THE RESULT UNDER COMMENT

A spherical tetragonal grain sits in a large matrix and turns monoclinic on cooling. Its volume strain θ costs the elastic energy

w = Eθ² / [9(1 − ν)]

per unit grain volume, and the equilibrium transition temperature falls from T_b to

T_c = T_b (1 − w/Δh).

E is Young's modulus and ν Poisson's ratio, equal and isotropic in grain and matrix. T_b is the transition temperature of the stress-free material. Δh = h(tetragonal) − h(monoclinic) is positive and counted per unit volume.

At "volume strain θ"

The reference is the tetragonal grain, which fits its cavity without stress at every temperature considered. θ is the volume change of a free grain on becoming monoclinic, divided by the tetragonal volume. Both w and Δh refer to that same volume. Strains are small and elasticity is linear. The shear part of the transformation is taken as fully accommodated, so it adds no energy, and the interface energy is taken as equal in both states.

At "spherical grain in a large matrix"

One mechanical coordinate suffices. For a radial displacement u(r), force balance inside each region reads

d/dr [ (1/r²) d(r²u)/dr ] = 0,

with the solutions r and 1/r². A finite displacement at the centre requires u = Ur/a in the grain of radius a. Decay at large distance requires u = Ua²/r² in the matrix. Both contain the same boundary displacement U, because the interface stays bonded. The coordinate is therefore e = 3U/a, the actual volume strain of the grain.

Non-radial fields cannot lower the energy. For E > 0 and −1 < ν < 1/2 the elastic energy is a positive definite quadratic form in the elastic strain, so the balanced field is unique up to rigid motion, and it is the minimum.

At "matrix"

The matrix strains are −2Ua²/r³ along the radius and Ua²/r³ along each of the two tangents. Their sum is zero: the matrix is sheared without changing its density, and its bulk modulus drops out. With the shear modulus μ the energy density is μ times the sum of the squared strains, 6μU²a⁴/r⁶. Integration from a to infinity and division by the grain volume give

6μU²/a² = ½ (4μ/3) e².

The matrix is a spring of stiffness 4μ/3. The radius has cancelled, so w does not depend on grain size.

At "equilibrium": the smallest model

Take one two-valued variable, s = 0 for tetragonal and s = 1 for monoclinic, and the one coordinate e. With Δh and the entropy difference independent of temperature, the stress-free free energies cross at T_b, which fixes the entropy difference as Δh/T_b. With the bulk modulus K,

g(s, e) = −sΔh(1 − T/T_b) + ½K(e − sθ)² + ½(4μ/3)e².

For s = 0 the minimum is g = 0 at e = 0. For s = 1, setting ∂g/∂e = 0 gives

e = αθ, α = K/(K + 4μ/3),

and the elastic part becomes that of two springs in series:

w = ½θ² · K(4μ/3)/(K + 4μ/3).

Equal free energy of the two states means Δh(1 − T_c/T_b) = w, which is the stated temperature.

At "1 − ν"

Insert K = E/[3(1 − 2ν)] and 4μ/3 = 2E/[3(1 + ν)]. The product of the stiffnesses is 2E²/[9(1 − 2ν)(1 + ν)]. Their sum is E(1 − ν)/[(1 − 2ν)(1 + ν)]. The factors 1 − 2ν and 1 + ν cancel in the quotient, leaving 2E/[9(1 − ν)], and half of this times θ² is w. The same substitution gives α = (1 + ν)/[3(1 − ν)].

At "costs": comparison with the general statement

Eshelby's theorem covers an ellipsoid with a uniform transformation strain ε* in an infinite matrix of the same elasticity. The stress σ inside is uniform, and the total elastic energy per inclusion volume is −½ Σ σ_ij ε*_ij. Here ε* is θ/3 along each axis and σ is a pressure p, so the energy is ½pθ. The model gives

p = K(θ − e) = K(1 − α)θ = 2Eθ/[9(1 − ν)],

and ½pθ equals w. The two-spring model and the general statement agree identically in E, ν and θ.

At "E" and "ν": numbers for a mixed oxide

Take a model grain of Hf₁₋ₓZrₓO₂ with x = 0.5. All material parameters here are assumed. The hafnium end has E = 240 GPa and ν = 0.28; the zirconium end has E = 200 GPa and ν = 0.30. Linear interpolation of E and ν gives E = 220 GPa and ν = 0.290. The matrix receives the same constants. Further assumed values are θ = 0.04, Δh = 400 J/cm³ and T_b = 1600 K.

The springs are K = 175 GPa for the grain and 4μ/3 = 114 GPa for the matrix. Minimising g numerically over e, and then solving for equal free energies, gives the first value in each line; the closed formula gives the second.

e/θ: 0.6056 and 0.6056
w in J/cm³: 55.09 and 55.09
T_c in K: 1380 and 1380

Confinement lowers the model's transition temperature by 220 K.

At "elastic energy": where it sits

Both springs carry the same pressure p, so their energies are ½p²/K in the grain and ½p²/(4μ/3) in the matrix. The matrix share is therefore α, here 60.6 percent. Counting the grain's energy alone would miss more than half of the cost.

A rigid matrix would force e = 0 and cost ½Kθ² = 140 J/cm³. This exceeds w by the factor 1/(1 − α) = 2.54. The yielding of the matrix is thus part of the result.

At "w/Δh": why the pressure formula gives twice the shift

The final pressure in the monoclinic grain is p = 2.75 GPa. Suppose instead that this pressure were held constant from outside during the transformation. The grain would then do the work pθ = 2w per unit volume; with equal compressibility of the two phases, their compression energies cancel. The transition temperature would be T_b(1 − 2w/Δh) = 1160 K. In the matrix the pressure starts at zero and grows in proportion to the transformed strain, so the total elastic energy of grain and matrix is ½pθ = w per unit grain volume.

The three curves start together at T_b and separate as θ grows, with the yielding matrix always highest and the rigid matrix lowest. They show the transition temperature against θ for the cost w, for the work 2w at constant final pressure, and for the rigid-matrix cost ½Kθ², with E = 220 GPa, ν = 0.290, Δh = 400 J/cm³ and T_b = 1600 K held fixed. The vertical line marks the model grain at θ = 0.04.

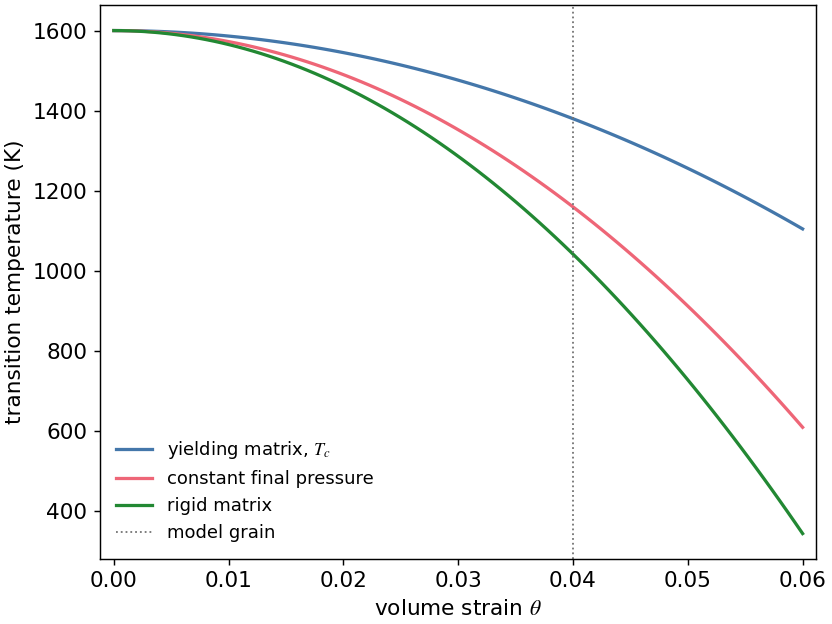

At "transition temperature": why s has two values

The formula compares a wholly tetragonal grain with a wholly monoclinic one. Let s instead vary continuously from 0 to 1, with transformation strain sθ and no further mixing energy. After elimination of e,

g(s) = −sΔh(1 − T/T_b) + s²w.

Its minimum leaves s = 0 at T_b and reaches s = 1 at T_b(1 − 2w/Δh). The sharp transition has become an interval, and T_c is its midpoint. The two-state premise therefore belongs to the result.

At "suppression"

Since w contains θ², a contraction of the same size would cost the same energy. A positive T_c requires w < Δh, or

|θ| < 3 √[(1 − ν)Δh/E].

The model grain meets this condition. If w ≥ Δh, the premises used here leave the tetragonal state lower in free energy at every positive temperature below T_b, and the confined grain has no transition there.